The Fang-Howard function in a triangular well: margin comments

THE STATEMENT

An electron of mass m moves along z > 0 in the potential energy eFz, with a hard wall at z = 0. Among the functions z exp(−bz/2), the lowest mean energy occurs at

  b³ = 12 m e F/ħ²

and equals

  E_FH = (3/2)^(5/3) (ħ²e²F²/m)^(1/3) = 1.966 (ħ²e²F²/m)^(1/3).

This is 5.9 percent above the exact ground level E₀.

Comment 1. What the symbols mean at a Si/SiO₂ interface.
The wall stands for the oxide, and z runs from the interface into the silicon. Here e > 0 is the elementary charge and F > 0 is the size of a constant field that pushes electrons towards the wall. Delta2 electrons belong to the two valleys whose long axis is normal to the interface. The model treats one such valley as a parabolic band, without coupling to the other. For motion along z it takes an assumed mass m of 0.9 free-electron masses. Energies count from the band edge at z = 0, with the in-plane motion at the valley minimum. The Hamiltonian is

  H = −(ħ²/2m) d²/dz² + eFz,  ψ(0) = 0.

FIRST DERIVATION: MINIMISE, THEN SOLVE THE AIRY EQUATION

Comment 2. The normalisation and the two mean values.
All integrals follow from ∫₀^∞ zⁿ exp(−bz) dz = n!/bⁿ⁺¹. The normalised function is

  ψ = (b³/2)^(1/2) z exp(−bz/2).

Integration by parts turns −∫ψψ″dz into ∫(ψ′)²dz, because ψ vanishes at the wall and at infinity. With ψ′ = (b³/2)^(1/2) (1 − bz/2) exp(−bz/2),

  ∫(ψ′)²dz = (b³/2) (1/b − 1/b + 1/(2b)) = b²/4.

The mean distance is ⟨z⟩ = (b³/2)(3!/b⁴) = 3/b. Hence

  E(b) = ħ²b²/(8m) + 3eF/b.

Comment 3. Why the stationary point is the minimum.
The derivative factorises:

  dE/db = [ħ²/(4mb²)] (b³ − 12meF/ħ²).

It is negative below the root and positive above it, so the root gives the lowest E(b) for all b > 0. There 3eF/b = ħ²b²/(4m), twice the kinetic term, and

  E_FH = 3ħ²b²/(8m) = (3/8) 12^(2/3) (ħ²e²F²/m)^(1/3).

Since 12 = 3·2², the prefactor is 3^(5/3) 2^(4/3)/2³ = (3/2)^(5/3).

Comment 4. Where the exact level comes from.
Define a length and an energy by

  ℓ = [ħ²/(2meF)]^(1/3),  ε = eFℓ = [ħ²e²F²/(2m)]^(1/3).

With ζ = z/ℓ and E = εη, the Schrödinger equation becomes

  d²ψ/dζ² = (ζ − η)ψ.

Its solutions are Ai(ζ − η) and Bi(ζ − η). Bi grows without bound at large ζ, so a bound state contains Ai alone. The wall then requires Ai(−η) = 0. The smallest root is η = a₁ = 2.33811, which gives

  E₀ = a₁ε = 1.856 (ħ²e²F²/m)^(1/3).

Comment 5. The factor 2 that is easy to lose.
E_FH was written with ħ²/m, while ε contains ħ²/(2m). Putting both on the same scale gives

  E_FH/E₀ = 2^(1/3) (3/2)^(5/3)/a₁ = 1.0592.

Mass and field cancel. The sign of the error follows from the variational principle: no normalised function that obeys the wall condition has a mean energy below E₀.

SECOND DERIVATION: A LAGUERRE MATRIX

Comment 6. The trial function as the first member of a basis.
Let x = bz and, for n = 0, 1, 2, …,

  uₙ(x) = x exp(−x/2) Lₙ⁽¹⁾(x)/(n + 1),

where Lₙ⁽¹⁾ is the associated Laguerre polynomial with L₀⁽¹⁾ = 1 and L₁⁽¹⁾ = 2 − x. Then u₀ is the Fang-Howard function, up to normalisation. Three properties of these polynomials suffice:

  (a) ∫₀^∞ uₘuₙ dx/x = δₘₙ/(n + 1)
  (b) −uₙ″ = [−1/4 + (n + 1)/x] uₙ
  (c) x uₙ = 2(n + 1)uₙ − (n + 2)uₙ₊₁ − n uₙ₋₁

Comment 7. The matrix elements without further integrals.
Write the overlap as Sₘₙ = ∫uₘ(x uₙ)dx/x. Properties (c) and (a) give 2 on the diagonal, −1 beside it and 0 elsewhere. For Tₘₙ = ∫uₘ′uₙ′dx, properties (b) and (a) give T = 1 − S/4, where 1 is the unit matrix. Thus T has 1/2 on the diagonal and 1/4 beside it. For Xₘₙ = ∫uₘ x uₙ dx, property (c) and the known S give

  Xₙₙ = 6(n + 1),  Xₙ,ₙ₊₁ = −(4n + 6),  Xₙ,ₙ₊₂ = n + 2,

with X symmetric and its other elements zero. The Hamiltonian matrix is (ħ²b²/2m)T + (eF/b)X.

Comment 8. The optimum b as a vanishing coupling.
A small change of b adds to the trial function a multiple of x u₀, which lies in the span of u₀ and u₁. The mean energy E = H₀₀/S₀₀ is therefore stationary when H₁₀ − E S₁₀ = 0. Inserting the elements,

  ħ²b²/(8m) − 6eF/b + [ħ²b²/(8m) + 3eF/b] = ħ²b²/(4m) − 3eF/b = 0,

which is again b³ = 12meF/ħ². The stationary point is unique, and E diverges as b → 0 and as b → ∞, so it is the minimum.

Comment 9. The whole problem as pure numbers.
At this b, eF/b is one sixth of ħ²b²/(2m). With E = (ħ²b²/2m)λ the matrix problem reads

  (T + X/6)c = λSc.

The first element alone gives λ₁ = (1/2 + 1)/2 = 3/4, so E_FH = 3ħ²b²/(8m), as before. Let λ_N be the lowest eigenvalue with N functions:

  N = 1: λ = 3/4
  N = 2: λ = 0.750000
  N = 3: λ = 0.719008
  N = 5: λ = 0.709114
  N = 40: λ = 0.708104

The second function brings no gain, because its coupling was removed by the choice of b. The last line gives E_FH/E₀ = (3/4)/λ = 1.0592.

Comment 10. Why the eigenvalues converge to the exact level.
Enlarging the basis cannot raise λ_N, and λ_N cannot fall below the ground level. It remains to show that no gap is left. The ground level is the infimum of the mean energy over smooth functions f that vanish near the wall and beyond some distance. Let A = x(−d²/dx² + 1/4). By (b), Auₙ = (n + 1)uₙ, and A is symmetric under the weight dx/x. Moving A from uₙ to f k times gives

  ∫uₙ f dx/x = (n + 1)⁻ᵏ ∫uₙ (Aᵏf) dx/x.

The expansion coefficients of f therefore fall faster than any power of n. The energy elements Tₙₙ + Xₙₙ/6 = n + 3/2 grow linearly. The expansion thus converges in energy as well as in norm, and λ_N tends to the ground level.

CONSEQUENCES AT THE INTERFACE

Comment 11. The same percentage appears in the distance.
Stretching a function about z = 0 by a factor s preserves the wall condition, divides its kinetic energy by s² and multiplies its potential energy by s. Stationarity at s = 1 requires ⟨eFz⟩ = 2⟨T_kin⟩, where T_kin is the kinetic energy, so ⟨z⟩ = 2E/(3eF). This holds for the exact ground state and for the optimised trial function. The trial function therefore overstates the mean distance by the same factor as the energy.

Comment 12. Numbers for the model.
For F = 50 MV/m and the assumed mass:

  b = 1.92 nm⁻¹
  E_FH = 117.1 meV
  E₀ = 110.6 meV
  E_FH − E₀ = 6.54 meV
  ⟨z⟩ = 1.56 nm (trial), 1.47 nm (exact)

Both energies scale as F^(2/3) m^(−1/3), and so does their difference.

The probability density |ψ|² is plotted against the distance z from the interface for the optimised trial function and the exact ground state, both normalised, at F = 50 MV/m and m = 0.9 free-electron masses. The trial density has a lower maximum that lies closer to the wall, but it also has the heavier tail at large z.

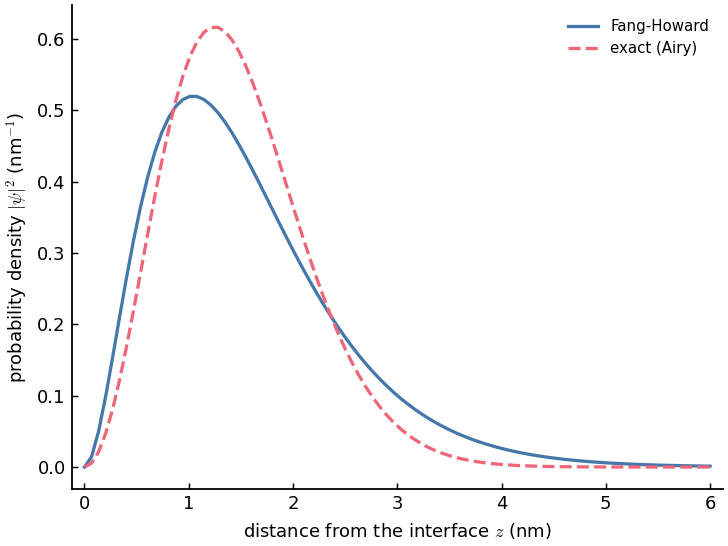

WHAT EACH ROUTE ASSUMES

Comment 13. Shared premises.
Both routes take an infinite wall, a constant field, one constant mass and a single parabolic valley. Neither includes an image potential or the charge of other electrons. The word "exact" refers to this Hamiltonian. The assumed mass affects the energies and lengths of Comment 12, but not the percentage.

Comment 14. The first route.
It assumes the variational principle, the behaviour of Ai and Bi at large argument, and a numerical value for the first zero of Ai. It uses the linear form of the potential to reach the Airy equation.

Comment 15. The second route.
It assumes the variational principle and the completeness of the Laguerre polynomials with weight x exp(−x), and it needs no Airy function. At finite N, λ_N is an upper bound on the exact level, so (3/4)/λ_N − 1 is a lower bound on the relative error of the Fang-Howard energy. With the largest basis above, λ_N and the Airy value a₁/6^(2/3) differ by a relative amount below 10⁻⁷.